\section*{Shift of the onset temperature of a solid when the data shift}

I keep the pressure $P$ and the feed fixed and ask how far the temperature at which a solid first becomes stable moves when the Gibbs energies in the data set are changed. With $\delta$ meaning ``changed data minus nominal data'', the result is, to first order,
\begin{equation}
\delta T=\frac{T\left(\delta g_c-\sum_i w_i\,\delta g_i\right)}{\Delta H},
\qquad
\Delta H=h_c-\sum_i w_i h_i .
\label{eq:result}
\end{equation}
Here $c$ is the solid, $i$ runs over the gas species, and $w_i$ is the change of the equilibrium amount $n_i$ per formula unit of solid added to the gas at fixed $T$ and $P$. All quantities on the right are taken at the nominal onset.

\subsection*{Conventions and premises}

The gas is ideal, with
\begin{equation}
\mu_i=g_i(T)+RT\ln\frac{n_iP}{nP^\circ},\qquad n=\sum_i n_i ,
\label{eq:mu}
\end{equation}
where $P^\circ$ is the standard pressure. The solid is pure, has a fixed formula, and has molar Gibbs energy $g_c(T)$ at the working pressure. A prime means $d/dT$ at fixed $P$, so
\begin{equation}
h_i=g_i-Tg_i',\qquad h_c=g_c-Tg_c' .
\label{eq:gh}
\end{equation}
All Gibbs energies and enthalpies refer to one common set of reference states.

Let $a_{ji}$ be the number of conserved units $j$ in species $i$, $c_j$ their number in one formula unit of solid, and $b_j$ the feed. The balances are $\sum_i a_{ji}n_i=b_j$. I take the rows of $a$ to be linearly independent and all equilibrium amounts to be positive.

One property is needed for $w_i$ to exist. Let $v$ be a change of composition that respects the balances, $\sum_i a_{ji}v_i=0$. The second variation of the gas Gibbs energy along $v$ is
\begin{equation}
RT\left[\sum_i\frac{v_i^2}{n_i}-\frac{\left(\sum_i v_i\right)^2}{n}\right]\ge 0
\label{eq:quad}
\end{equation}
by the Cauchy--Schwarz inequality, with equality if and only if $v_i=kn_i$. In that case the balances give $kb_j=0$ for every $j$. Since the feed is not zero, $k=0$. The form is therefore positive for every $v\neq0$, and by the implicit function theorem the equilibrium amounts are smooth functions of feed, temperature and data. I also take $\Delta H\neq0$, which makes the onset temperature a smooth function of the data.

\subsection*{First derivation: the minimum Gibbs energy as a function}

I write the changed data as $g_i+\varepsilon\gamma_i$ and $g_c+\varepsilon\gamma_c$, so that $\delta g_i=\varepsilon\gamma_i$ and $\delta g_c=\varepsilon\gamma_c$. Let $\Gamma(\xi,T,\varepsilon)$ be the minimum of $\sum_i n_i\mu_i$ over all gas compositions with feed $b_j+\xi c_j$. Thus $\xi$ counts formula units of solid added to the gas, and $w_i=\partial n_i/\partial\xi$ at $\xi=0$.

\emph{Onset condition.} If $x\ge0$ formula units leave the gas and form solid, the total Gibbs energy is
\begin{equation}
G_{\rm tot}(x)=\Gamma(-x,T,\varepsilon)+x\,(g_c+\varepsilon\gamma_c).
\end{equation}
The ideal-gas Gibbs energy is convex in the amounts, and its minimum under linear balances is convex in the feed. Hence $G_{\rm tot}$ is convex in $x$, and its slope at $x=0$ decides whether solid forms. That slope is
\begin{equation}
\Phi(T,\varepsilon)=g_c+\varepsilon\gamma_c-\Gamma_\xi(0,T,\varepsilon),
\label{eq:phi}
\end{equation}
where subscripts on $\Gamma$ and $\Phi$ denote partial derivatives. For $\Phi>0$ the gas stays free of solid, for $\Phi<0$ solid forms, and the onset is $\Phi=0$.

\emph{Derivatives with respect to the data.} At the minimum, a composition change that respects the balances has no first-order effect on the Gibbs energy. Therefore, when $\varepsilon$ or $T$ changes at fixed $\xi$, the explicit dependence of the $\mu_i$ remains:
\begin{equation}
\Gamma_\varepsilon=\sum_i n_i\gamma_i,\qquad
\Gamma_T=\sum_i n_i\left(\frac{\partial\mu_i}{\partial T}\right)_{P,n}=-S .
\label{eq:env}
\end{equation}
Differentiating the first relation with respect to $\xi$ and exchanging the order of differentiation gives
\begin{equation}
\Gamma_{\xi\varepsilon}=\sum_i w_i\gamma_i,
\qquad\text{so}\qquad
\Phi_\varepsilon=\gamma_c-\sum_i w_i\gamma_i .
\label{eq:phieps}
\end{equation}
The response of the gas to added solid thus supplies the weights of the data errors.

\emph{Derivative with respect to temperature.} From \eqref{eq:mu} and \eqref{eq:gh}, at $\varepsilon=0$,
\begin{equation}
\Gamma+TS=\sum_i n_i(g_i-Tg_i')=\sum_i n_ih_i .
\end{equation}
The $h_i$ do not depend on composition. Differentiation with respect to $\xi$ at fixed $T$ gives $\Gamma_\xi=\sum_i w_ih_i-TS_\xi$. Since $\Gamma_{\xi T}=-S_\xi$,
\begin{equation}
\Gamma_{\xi T}=\frac{\Gamma_\xi-\sum_i w_ih_i}{T}.
\label{eq:mixedT}
\end{equation}
At the nominal onset $\Gamma_\xi=g_c$. With $g_c'=(g_c-h_c)/T$ I get
\begin{equation}
\Phi_T=\frac{g_c-h_c}{T}-\frac{g_c-\sum_i w_ih_i}{T}=-\frac{\Delta H}{T}.
\label{eq:phiT}
\end{equation}

\emph{Result.} Staying on $\Phi=0$ requires $\Phi_T\,\delta T+\Phi_\varepsilon\,\varepsilon=0$. Inserting \eqref{eq:phieps} and \eqref{eq:phiT},
\begin{equation}
\delta T=\frac{T}{\Delta H}\,\varepsilon\left(\gamma_c-\sum_i w_i\gamma_i\right),
\end{equation}
which is \eqref{eq:result}.

Equation \eqref{eq:phiT} also fixes the sense of the onset. For $\Delta H<0$, $\Phi$ rises with $T$, so the solid appears on cooling. A positive $\delta g_c$ alone then lowers the onset temperature.

\subsection*{Second derivation: mass action and a particular reaction}

Here I use no minimum function. I start from the equilibrium conditions of reactions and compare two neighbouring onsets.

For every gas reaction, that is, every $v$ with $\sum_i a_{ji}v_i=0$,
\begin{equation}
\sum_i v_i\mu_i=0 .
\label{eq:gasreact}
\end{equation}
At the onset the solid is in equilibrium with the gas. For every set of numbers $\nu_i$ that forms one formula unit of solid, $\sum_i a_{ji}\nu_i=c_j$,
\begin{equation}
\sum_i\nu_i\mu_i=g_c .
\label{eq:solidreact}
\end{equation}
Many choices of $\nu$ are balanced, and each gives the same onset. They differ in how the composition enters when the data change. I look for the choice from which it drops out.

\emph{What characterises $w$.} Adding solid to the gas at fixed $T$ and $P$ changes the amounts by $w_i$ per formula unit, so $\sum_i a_{ji}w_i=c_j$. The gas reactions stay in equilibrium during the addition. Differentiating \eqref{eq:gasreact} with \eqref{eq:mu} gives, for every gas reaction $v$,
\begin{equation}
\sum_i v_i\left(\frac{w_i}{n_i}-\frac{W}{n}\right)=0,\qquad W=\sum_i w_i .
\label{eq:orth}
\end{equation}

\emph{Two onsets.} Now I put $\nu_i=w_i$ in \eqref{eq:solidreact}, with the $w_i$ held at their nominal values. They remain a balanced set of numbers, so the equation holds at the nominal and at the changed onset. The first-order difference is
\begin{equation}
\sum_i w_i\left[\delta g_i+\left(\frac{\partial\mu_i}{\partial T}\right)_{P,n}\delta T
+RT\left(\frac{\delta n_i}{n_i}-\frac{\delta n}{n}\right)\right]
=\delta g_c+g_c'\,\delta T .
\label{eq:diff}
\end{equation}
Here $\delta n_i$ is the full difference between the two gas compositions, whatever its cause. The feed is the same at both onsets, so $\sum_i a_{ji}\,\delta n_i=0$, and $\delta n$ is itself an allowed $v$. Rearranging the composition term and using \eqref{eq:orth},
\begin{equation}
\sum_i w_i\left(\frac{\delta n_i}{n_i}-\frac{\delta n}{n}\right)
=\sum_i\delta n_i\left(\frac{w_i}{n_i}-\frac{W}{n}\right)=0 .
\label{eq:drop}
\end{equation}
The unknown composition change has gone.

\emph{Temperature terms.} Equations \eqref{eq:mu} and \eqref{eq:gh} give
\begin{equation}
\left(\frac{\partial\mu_i}{\partial T}\right)_{P,n}
=\frac{g_i-h_i}{T}+\frac{\mu_i-g_i}{T}=\frac{\mu_i-h_i}{T}.
\end{equation}
With $\sum_i w_i\mu_i=g_c$, equation \eqref{eq:diff} becomes
\begin{equation}
\sum_i w_i\,\delta g_i+\frac{g_c-\sum_i w_ih_i}{T}\,\delta T
=\delta g_c+\frac{g_c-h_c}{T}\,\delta T .
\end{equation}
The terms in $g_c\,\delta T/T$ cancel, and
\begin{equation}
\left(h_c-\sum_i w_ih_i\right)\frac{\delta T}{T}=\delta g_c-\sum_i w_i\,\delta g_i ,
\end{equation}
which is \eqref{eq:result} again.

\subsection*{What each route assumes}

Both routes use an ideal gas, a pure solid of fixed formula, fixed $P$ and feed, positive amounts of all species, $\Delta H\neq0$, and data changes small enough for first order. The changes $\delta g_i$ may depend on temperature. Their values at the nominal onset enter, because their temperature slopes multiply $\delta T$ and are of second order.

The first route assumes that equilibrium is a minimum of the Gibbs energy. It uses convexity to identify the onset with a change of stability, and the equality of mixed derivatives of $\Gamma$ to turn a response to data into a response to feed. It uses the form \eqref{eq:mu} for convexity and for $\Gamma+TS=\sum_i n_ih_i$.

The second route assumes the equilibrium conditions \eqref{eq:gasreact} and \eqref{eq:solidreact} as its starting point. It takes the onset to be the point where the solid reaction has zero affinity, and it does not prove on which side the solid is stable. It uses the logarithm explicitly: the coefficients of $\delta n_k$ in $\delta\ln(n_i/n)$ are symmetric in $i$ and $k$, which permits the rearrangement in \eqref{eq:drop}.

\subsection*{A model exhaust with $\mathrm{AlCl_3}$}

I apply the result to a model of an aluminium-etch exhaust. The gas is assumed to contain $\mathrm{AlCl_3}$ (species 1), $\mathrm{Al_2Cl_6}$ (species 2) and inert $\mathrm{N_2}$ (species 3). The solid is $\mathrm{AlCl_3}$. The conserved units are $\mathrm{AlCl_3}$ groups, with total $N=n_1+2n_2$, and nitrogen molecules, with total $B=n_3$.

\emph{Weights.} At fixed $T$ and $P$ the dimer equilibrium keeps $n_2n/n_1^2$ constant. Adding solid changes $N$ and leaves $B$ alone, so $w_3=0$ and
\begin{equation}
w_1+2w_2=1,\qquad
\frac{w_2}{n_2}+\frac{w_1+w_2}{n}-\frac{2w_1}{n_1}=0 .
\end{equation}
The solution is
\begin{equation}
w_1=\frac{n_1(n+n_2)}{D},\quad
w_2=\frac{n_2(2n-n_1)}{D},\quad
D=n_1(n+n_2)+2n_2(2n-n_1).
\label{eq:w}
\end{equation}
With $r=N/B$ I have $n+n_2=B(1+r)$ and $2n-n_1=B(2+r)$.

\emph{Onset.} Let $y_i=n_iP/(nP^\circ)$. Equilibrium with the solid gives
\begin{equation}
y_1=\exp\left(-\frac{g_1-g_c}{RT}\right),\qquad
y_2=\exp\left(-\frac{g_2-2g_c}{RT}\right).
\label{eq:y}
\end{equation}
The feed ratio requires $y_1+2y_2=r(P/P^\circ-y_1-y_2)$, or
\begin{equation}
(1+r)\,y_1+(2+r)\,y_2=rP/P^\circ .
\label{eq:onset}
\end{equation}
This is one equation for $T$. Its differential is $(1+r)y_1\,\delta\ln y_1+(2+r)y_2\,\delta\ln y_2=0$. The factors $(1+r)y_1$ and $(2+r)y_2$ stand in the ratio $w_1:w_2$ of \eqref{eq:w}. Inserting
\begin{equation}
\delta\ln y_1=\frac{\delta g_c-\delta g_1}{RT}+\frac{h_1-h_c}{RT^2}\,\delta T,\qquad
\delta\ln y_2=\frac{2\,\delta g_c-\delta g_2}{RT}+\frac{h_2-2h_c}{RT^2}\,\delta T
\end{equation}
and using $w_1+2w_2=1$ returns \eqref{eq:result} for this gas.

\emph{Numbers.} I set $P=1$ kPa, $P^\circ=100$ kPa and $r=0.03$. The assumed thermodynamic parameters, constant in temperature, are $h_1-h_c=115$ kJ/mol and $s_1-s_c=195$ J/(mol K) for the monomer, and $h_2-2h_c=110$ kJ/mol and $s_2-2s_c=240$ J/(mol K) for the dimer. Here $s$ is the standard entropy, $s=-g'$. Everything below is a property of this model.

Equation \eqref{eq:onset} gives an onset at 351.1 K. The partial pressures there are 11.9 mPa of monomer and 14.8 Pa of dimer. The weights are $w_1=0.00020$ and $w_2=0.49990$, and $\Delta H=-55.0$ kJ/mol. It is negative, so the solid appears on cooling.

As trial errors I take $\delta g_c=0.5$ kJ/mol, $\delta g_1=4$ kJ/mol and $\delta g_2=-1$ kJ/mol, all constant in temperature:

\begin{center}
\begin{tabular}{lc}
Source of error & Contribution to $\delta T$ (K)\\
\hline
solid, $\delta g_c$ & $-3.191$\\
monomer, $\delta g_1$ & $0.005$\\
dimer, $\delta g_2$ & $-3.190$\\
\hline
sum & $-6.376$\\
\end{tabular}
\end{center}

Solving \eqref{eq:onset} again with the changed data moves the onset by $-6.380$ K. The monomer has the largest trial error and the smallest contribution, because $w_1$ is small.

\emph{A trap.} The reaction $\mathrm{AlCl_3(g)}\to\mathrm{AlCl_3(s)}$ is balanced, and it is tempting to use the weights $(1,0)$. That would give
\begin{equation}
\frac{T(\delta g_c-\delta g_1)}{h_c-h_1},
\end{equation}
which is $10.684$ K here and has the wrong sign. The full first-order equation for this reaction is
\begin{equation}
(h_c-h_1)\frac{\delta T}{T}=\delta g_c-\delta g_1-RT\,\delta\ln\frac{n_1}{n}.
\end{equation}
The last term does not vanish, since the dimer equilibrium readjusts the monomer fraction. To first order $RT\,\delta\ln(n_1/n)=-5.59$ kJ/mol, and with it the equation returns the shift in the table. The weights $w_i$ remove this term by \eqref{eq:drop}.

Replacing the weights $w_i$ by $(1,0)$ is the step illustrated in the figure, which shows both predictions of $\delta T$ against the monomer error $\delta g_1$, with $\delta g_c=0.5$ kJ/mol, $\delta g_2=-1$ kJ/mol, $P=1$ kPa and $r=0.03$ held fixed. With the equilibrium weights the shift is almost independent of $\delta g_1$, whereas the weights $(1,0)$ give a steep line that changes sign and lies on the wrong side of zero at the trial error.

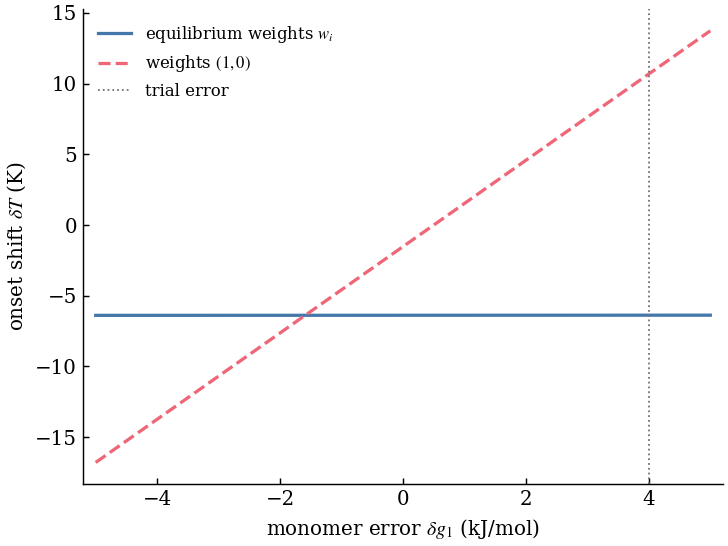

\emph{Two consequences.} First, suppose the errors come from the reference energies $\epsilon_j$ of the conserved units alone, $\delta g_i=\sum_j a_{ji}\epsilon_j$ and $\delta g_c=\sum_j c_j\epsilon_j$. Because $\sum_i a_{ji}w_i=c_j$, the numerator of \eqref{eq:result} vanishes and the onset does not move.

Second, if the errors are uncorrelated, with zero mean and standard deviations $\sigma_c$ and $\sigma_i$, the linear result gives
\begin{equation}
\sigma_T=\frac{T}{|\Delta H|}\sqrt{\sigma_c^2+\sum_i w_i^2\sigma_i^2}.
\end{equation}
With the magnitudes of the trial errors as standard deviations, $\sigma_T=4.51$ K in this model.